Panel (a) shows a shooting method at work. The system is graphene in a potential $V_0\cos(2\pi x/L)$, treated as a single-valley Dirac continuum with velocity $v$ ($\hbar=1$, $G=2\pi/L$). Fix the energy at zero, choose a transverse momentum $k_y$, and carry the spinor from $0$ to $x$ with the transfer matrix $T(x)$. Only the trace at the dotted line counts: $w=\operatorname{tr}\,\sigma_zT(L/2)$. If $w=0$, a zero-energy Bloch state exists. The dark blue trial ends below zero and the green one above, so they bracket a root; the dark blue curve's earlier crossing means nothing.

Half a period suffices because the second half repeats the first with $V\to-V$. A square wave has the same property, so the method survives a change of shape.

**Prediction: replace the cosine by a square wave, $\pm V_0$ on alternate half periods, keeping $V_0$ and $L$.** The steps should be sharp compared with $L$ but smooth on the lattice scale.

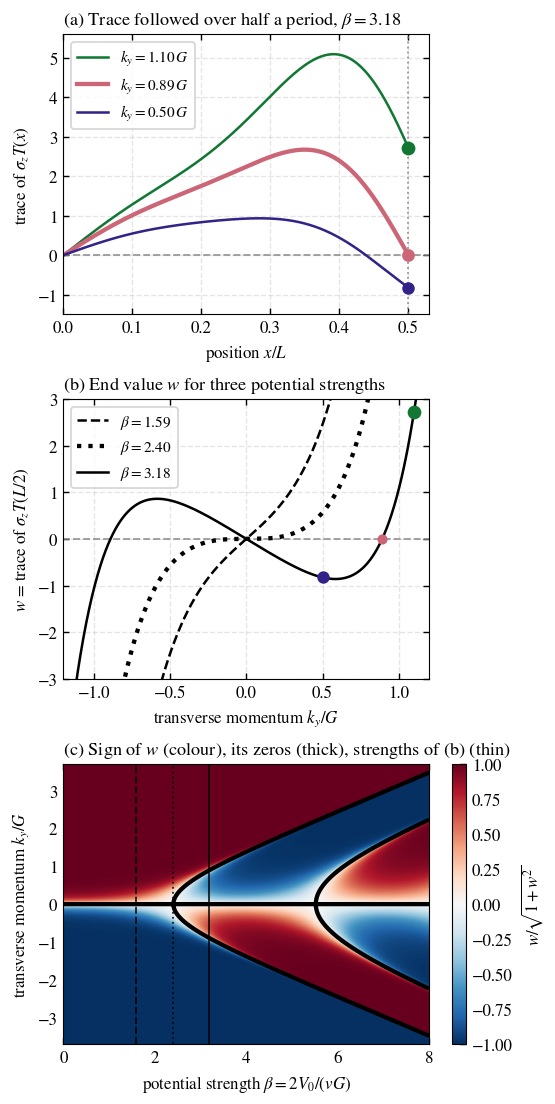

The value of $w$ does not depend on where the half period begins, so start at a step. The potential is then constant along the whole shot, and the integration can be done by hand:

$$w=\frac{2k_y}{q}\sin\frac{qL}{2},\qquad q=\sqrt{(V_0/v)^2-k_y^2}.$$

Here $q$ is the momentum along $x$ inside each flat section. Apart from $k_y=0$, roots occur when $n$ half-waves fit into the section, $q=nG$ with $n=1,2,\dots$. With $\beta=2V_0/(vG)$,

$$\frac{k_y}{G}=\pm\sqrt{\frac{\beta^2}{4}-n^2}.$$

**Panel (c)** should therefore show hyperbolas, with tips evenly spaced at $\beta=2,4,6,\dots$. Compare the drawn tips: both existing forks move left, and a third enters the frame. Go up the line $\beta=7$ from $k_y=0$ and count the thick curves you cross; the square wave adds one. Each crossing reverses the sign of $w$, while the colour at the top stays red. The extra crossing must therefore reverse the colour just above the central line, from red to blue.

**Panel (b)** tests the same change at fixed strength:

- The dashed curve keeps its single zero, since $\beta=1.59$ is still below the first tip.
- The dotted curve loses its flat passage through the origin. It slopes downward there and gains zeros at $k_y/G=\pm\sqrt{1.20^2-1}\approx\pm0.66$.
- The solid curve keeps three zeros, but the outer two move out to $\pm\sqrt{1.59^2-1}\approx\pm1.24$. The green trial, at $k_y=1.10\,G$, would now end below zero, so it and the dark blue one would no longer bracket the root.

The two settings thus do different jobs: $\beta$ decides how many roots there are, and the trial values of $k_y$ decide whether the search catches them. The potential's shape sets where the count changes.